# Relative displacement of a proof mass under harmonic base motion: a vibration harvester at 120 Hz

## Problem

A vibration harvester is bolted to a machine housing that vibrates along one horizontal axis at the frequency $f$ = 120 Hz. The acceleration of the housing is $\ddot y = a\cos\omega t$ with $\omega = 2\pi f$ and the peak amplitude $a$ = 2.0 m/s². The harvester is a model system: a rigid frame, a proof mass $m$, a massless linear spring of stiffness $k$ between frame and mass, and linear viscous damping between the same two bodies. The damping coefficient is the sum $c = c_m + c_e$. The part $c_m$ stands for mechanical loss, and $c_e$ stands for the force of the transducer, so that the power taken up by $c_e$ is the power passed to the electrical side. The motion of the housing is prescribed and does not depend on the harvester.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| drive frequency | $f$ | 120 Hz | given |
| peak housing acceleration | $a$ | 2.0 m/s² | given |
| largest permitted relative amplitude | $Z_{\max}$ | 100 µm | given |
| proof mass | $m$ | 50 mg | assumed |
| spring stiffness | $k$ | 45 N/m | assumed |
| mechanical damping coefficient | $c_m$ | 4 × 10⁻⁴ kg/s | assumed |
| electrical damping coefficient | $c_e$ | 6 × 10⁻⁴ kg/s | assumed |
| stiffness of the stiff variant | $k_s$ | 4500 N/m | assumed |

Find, for the steady state:

1. the amplitude $Z$ of the displacement of the mass relative to the frame, its phase, and the mean power passed to the electrical side;
2. the factor by which the quasi-static estimate $a/\omega_0^2$ misses $Z$;
3. the stiffness that makes $Z$ largest at the given drive, mass and damping, and whether the permitted amplitude is then respected;
4. the values of $k$ and $c_e$ that give the largest mean electrical power within the permitted amplitude, and that power;
5. the amplitude in the stiff variant, and what a doubled proof mass does to it.

## Results

Let $x$ be the displacement of the mass and $y$ that of the frame, both in the laboratory frame, with $z = x - y$ measured from the rest position of the spring. Define

$$\omega_0 = \sqrt{\frac{k}{m}}, \qquad Q = \frac{m\omega_0}{c} .$$

For $m, k, c > 0$ the steady relative motion is $z(t) = -Z\cos(\omega t - \delta)$ with

$$\boxed{\,Z = \frac{a}{\sqrt{(\omega_0^2-\omega^2)^2 + (\omega_0\omega/Q)^2}}\,}$$

and with a phase lag $\delta$ between 0 and $\pi$ given by

$$\cos\delta = \frac{(\omega_0^2-\omega^2)Z}{a}, \qquad \sin\delta = \frac{(\omega_0\omega/Q)Z}{a} .$$

When both $\omega^2/\omega_0^2$ and $\omega/(Q\omega_0)$ tend to zero, $Z$ tends to $a/\omega_0^2 = ma/k$ in the sense that the ratio of the two tends to 1. At a fixed $\omega_0$ this limit does not contain the mass. At a fixed stiffness it is proportional to the mass.

The answers for the model harvester are:

| Question | Answer |
|---|---|
| 1. relative amplitude | 6.03 µm |
| 1. phase lag | 2.60 degrees |
| 1. mean electrical power | 6.19 × 10⁻⁹ W |
| 2. $Z$ divided by $a/\omega_0^2$ | 2.71 |
| 3. stiffness for the largest amplitude | 28.4 N/m |
| 3. amplitude at that stiffness | 133 µm, above the permitted value |
| 4. electrical damping coefficient, at the stiffness of question 3 | 9.26 × 10⁻⁴ kg/s |
| 4. mean electrical power | 2.63 × 10⁻⁶ W |
| 5. amplitude of the stiff variant | 22.4 nm |
| 5. the same with $m$ doubled, $k_s$ and $c$ kept | 45.0 nm |
| 5. the same with $m$, $k_s$ and $c$ all doubled | 22.4 nm |

## Derivation of the amplitude

**Equation of motion.** The spring and the dampers act on the mass with the force $-kz - c\dot z$. Newton's second law holds in the laboratory frame, so it contains the acceleration of $x$:

$$m\ddot x = -kz - c\dot z .$$

With $\ddot x = \ddot z + \ddot y$ and $\ddot y = a\cos\omega t$, division by $m$ gives

$$\ddot z + \frac{\omega_0}{Q}\dot z + \omega_0^2 z = -a\cos\omega t ,$$

because $c/m = \omega_0/Q$. The housing acts on the relative coordinate like a force $-ma\cos\omega t$.

**Steady state.** Write $z = \mathrm{Re}\,(\hat z\,e^{i\omega t})$. Each time derivative becomes a factor $i\omega$, and the equation of motion turns into

$$\left(\omega_0^2 - \omega^2 + i\,\frac{\omega_0\omega}{Q}\right)\hat z = -a .$$

The bracket is a complex number with the modulus

$$D = \sqrt{(\omega_0^2-\omega^2)^2 + (\omega_0\omega/Q)^2}$$

and the argument $\delta$. Its imaginary part is positive, so $\delta$ lies between 0 and $\pi$. Therefore $\hat z = -(a/D)\,e^{-i\delta}$, and

$$z(t) = -\frac{a}{D}\cos(\omega t - \delta) .$$

This is the stated result with $Z = a/D$. The real and imaginary parts of the bracket, divided by $D$, are the stated $\cos\delta$ and $\sin\delta$.

**Decay of the transient.** Two solutions of the equation of motion differ by a solution of the equation without drive. Its characteristic roots satisfy $s^2 + (\omega_0/Q)s + \omega_0^2 = 0$. Their sum is negative and their product positive, so both have negative real parts and the difference decays. Every initial condition thus leads to the same steady state. For $Q > 1/2$ the roots are complex with the real part $-c/(2m)$, and the envelope of the transient falls by a factor $e$ in the time $2m/c$.

**Role of the mass.** Multiplication of numerator and denominator by $m$ gives the equivalent form

$$Z = \frac{ma}{\sqrt{(k - m\omega^2)^2 + (c\omega)^2}} .$$

If $m$, $k$ and $c$ are all multiplied by one factor, this factor cancels. The amplitude depends on the three parameters through $k/m$ and $c/m$, which is the same as a dependence on $\omega_0$ and $Q$.

**Quasi-static limit.** With $r = \omega/\omega_0$,

$$\frac{Z}{a/\omega_0^2} = \frac{1}{\sqrt{(1-r^2)^2 + (r/Q)^2}} .$$

The right-hand side tends to 1 when $r$ and $r/Q$ both tend to zero. At a fixed $Q$ the expansion in $r$ begins with

$$\frac{Z}{a/\omega_0^2} = 1 + r^2\left(1 - \frac{1}{2Q^2}\right) + O(r^4) .$$

## Derivation of the power

The damper takes up the power $c\dot z^2$. Since $\dot z = \omega Z\sin(\omega t-\delta)$ and the mean of $\sin^2$ over a period is $1/2$, the mean powers are

$$P = \tfrac12 c\,\omega^2 Z^2, \qquad P_e = \tfrac12 c_e\,\omega^2 Z^2 .$$

The total $P$ also follows from the work of the housing. The frame transmits the force $m\ddot x$ to the mass while it moves with the velocity $\dot y = (a/\omega)\sin\omega t$. The mean of $\ddot y\,\dot y$ over a period is zero, which leaves

$$P = m\,\overline{\ddot z\,\dot y} = m\omega a Z\;\overline{\cos(\omega t-\delta)\sin\omega t} = \tfrac12 m\omega a Z\sin\delta .$$

Insertion of $\sin\delta = c\,\omega Z/(ma)$ returns $\tfrac12 c\,\omega^2Z^2$, so the two expressions agree.

## Solution with numbers

Intermediate values are printed rounded and carried on unrounded.

### 1. Amplitude, phase and power

The angular frequency of the drive is $\omega = 2\pi f$ = 754 s⁻¹. The resonator has

- $\omega_0 = \sqrt{k/m}$ = 949 s⁻¹, which corresponds to 151 Hz;
- $c = c_m + c_e$ = 0.00100 kg/s;
- $Q = m\omega_0/c$ = 47.4.

The two terms under the root are the squares of

- $\omega_0^2 - \omega^2$ = 9.000 × 10⁵ s⁻² − 5.685 × 10⁵ s⁻² = 3.315 × 10⁵ s⁻²;
- $\omega_0\omega/Q$ = 1.508 × 10⁴ s⁻².

The root is $D$ = 3.319 × 10⁵ s⁻². An acceleration in m/s² divided by a quantity in s⁻² is a length in m:

$Z = a/D$ = (2.0 m/s²) / (3.319 × 10⁵ s⁻²) = 6.03 × 10⁻⁶ m = 6.03 µm.

This lies within the permitted amplitude. The phase lag is $\delta$ = 2.60 degrees. The displacement of the housing is $y = -(a/\omega^2)\cos\omega t$, apart from a constant, with the amplitude $a/\omega^2$ = 3.52 µm. The relative displacement therefore lags the housing displacement by $\delta$, and its amplitude is 1.71 times as large.

The mean power passed to the electrical side is

$P_e = \tfrac12 c_e\omega^2Z^2$ = 6.19 × 10⁻⁹ W,

where kg/s times s⁻² times m² gives kg m²/s³, which is W. The housing supplies the mean power $P = \tfrac12 c\,\omega^2Z^2$ = 1.03 × 10⁻⁸ W, and the difference goes into $c_m$. The transient envelope falls by a factor $e$ in $2m/c$ = 0.100 s.

### 2. Quasi-static estimate

The estimate gives $a/\omega_0^2$ = 2.22 µm. The amplitude found above is larger by the factor 2.71. Here $r = \omega/\omega_0$ = 0.795, so the premise of a small $r^2$ is not met, and the full formula is needed.

### 3. Stiffness for the largest amplitude

In the form

$$Z = \frac{ma}{\sqrt{(k - m\omega^2)^2 + (c\omega)^2}}$$

the stiffness enters through one square, which is smallest, namely zero, at $k = m\omega^2$. At fixed $m$, $c$, $a$ and $\omega$ the amplitude is therefore largest when $\omega_0 = \omega$, and then

$$Z = \frac{ma}{c\,\omega} .$$

The stiffness is $m\omega^2$ = 28.4 N/m, which is below the original 45 N/m. The amplitude would be $ma/(c\omega)$ = 133 µm. This exceeds the permitted 100 µm, so the tuned harvester needs more damping than the original coefficients provide.

### 4. Largest electrical power within the permitted amplitude

The electrical power is the power supplied by the housing less the mechanical loss:

$$P_e = \tfrac12 m\omega aZ\sin\delta - \tfrac12 c_m\omega^2Z^2 \;\le\; g(Z) = \tfrac12\,\omega Z\,(ma - c_m\omega Z) .$$

The inequality follows from $\sin\delta \le 1$. The derivative of the bound is

$$g'(Z) = \tfrac12\,\omega\,(ma - 2c_m\omega Z) ,$$

which is positive for $Z < ma/(2c_m\omega)$ = 166 µm. The permitted amplitude lies below this value. Hence $g$ rises over the whole permitted range, and no choice of $k$ and $c_e$ that respects the limit gives more than $g(Z_{\max})$.

The bound is reached when $\sin\delta = 1$ and $Z = Z_{\max}$ together. The first condition means $\cos\delta = 0$, hence $k = m\omega^2$ = 28.4 N/m. The second then fixes the total damping through $Z_{\max} = ma/(c\,\omega)$:

$c = ma/(\omega Z_{\max})$ = 0.00133 kg/s.

After subtraction of $c_m$ the electrical part is

$c_e$ = 0.00133 kg/s − 4 × 10⁻⁴ kg/s = 9.26 × 10⁻⁴ kg/s.

The quality factor of the tuned resonator is $Q = m\omega/c$ = 28.4. The electrical power is

$P_e = \tfrac12 c_e\omega^2Z_{\max}^2$ = 2.63 × 10⁻⁶ W,

which is 425 times the power found in question 1.

How does the raised damping keep the tuned harvester within the permitted amplitude? The relative amplitude $Z$ is plotted against the stiffness $k$ for the original damping coefficient $c$ = 0.00100 kg/s and for the raised value 0.00133 kg/s, with $m$ = 50 mg, $a$ = 2.0 m/s² and $f$ = 120 Hz held fixed. Both curves peak at $k = m\omega^2$, but the original one rises above $Z_{\max}$ there, while the one with raised damping just touches it.

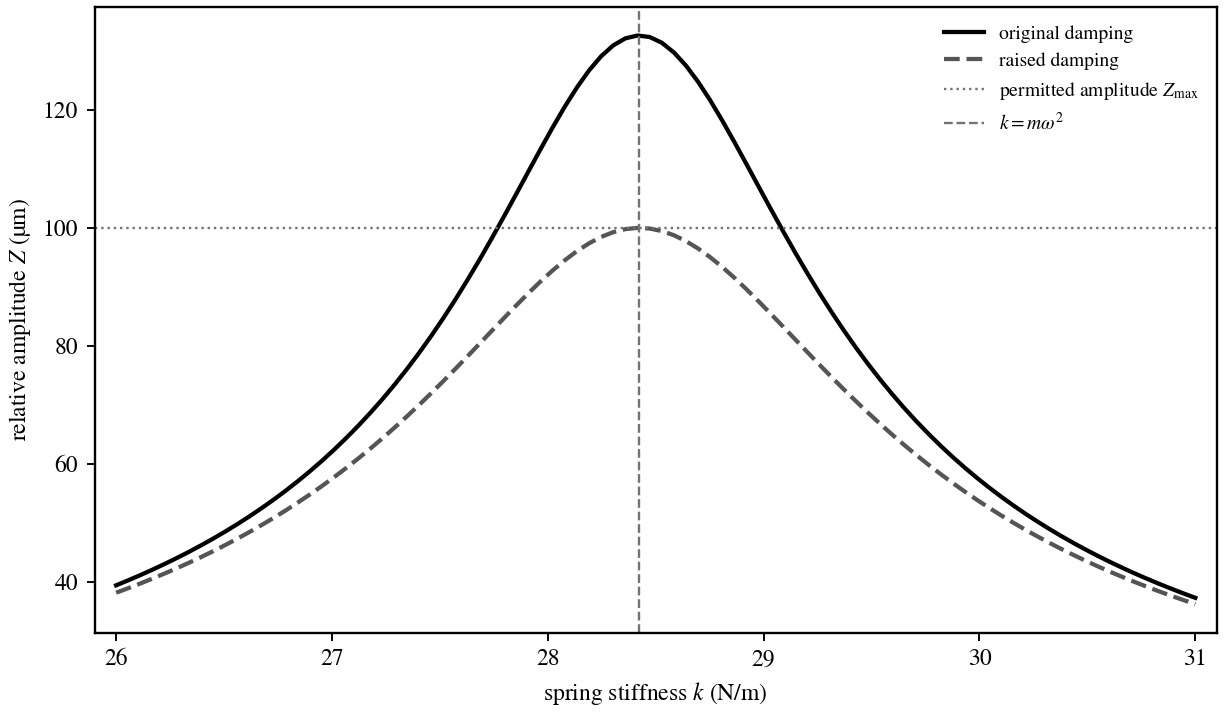

### 5. Stiff variant and doubled mass

With $k_s$ = 4500 N/m and the original mass and damping, the natural frequency is 1510 Hz and $r$ = 0.0795. The quality factor is 474. The full formula gives $Z$ = 22.36 nm, and the quasi-static estimate gives $ma/k_s$ = 22.22 nm. The full value is larger by 0.636 percent, while the leading correction $r^2(1 - 1/(2Q^2))$ predicts 0.632 percent.

A doubled mass has two different effects, depending on what is held fixed:

- **Fixed $k_s$ and $c$.** The square of the natural frequency is halved. The estimate $ma/k_s$ doubles to 44.44 nm, and the full formula gives 45.01 nm.
- **Fixed $\omega_0$ and $Q$.** The stiffness and the damping coefficient are doubled together with the mass. The common factor cancels, and the amplitude remains 22.36 nm.

The quasi-static amplitude is thus independent of the mass when the natural frequency is specified, and proportional to the mass when the spring is specified.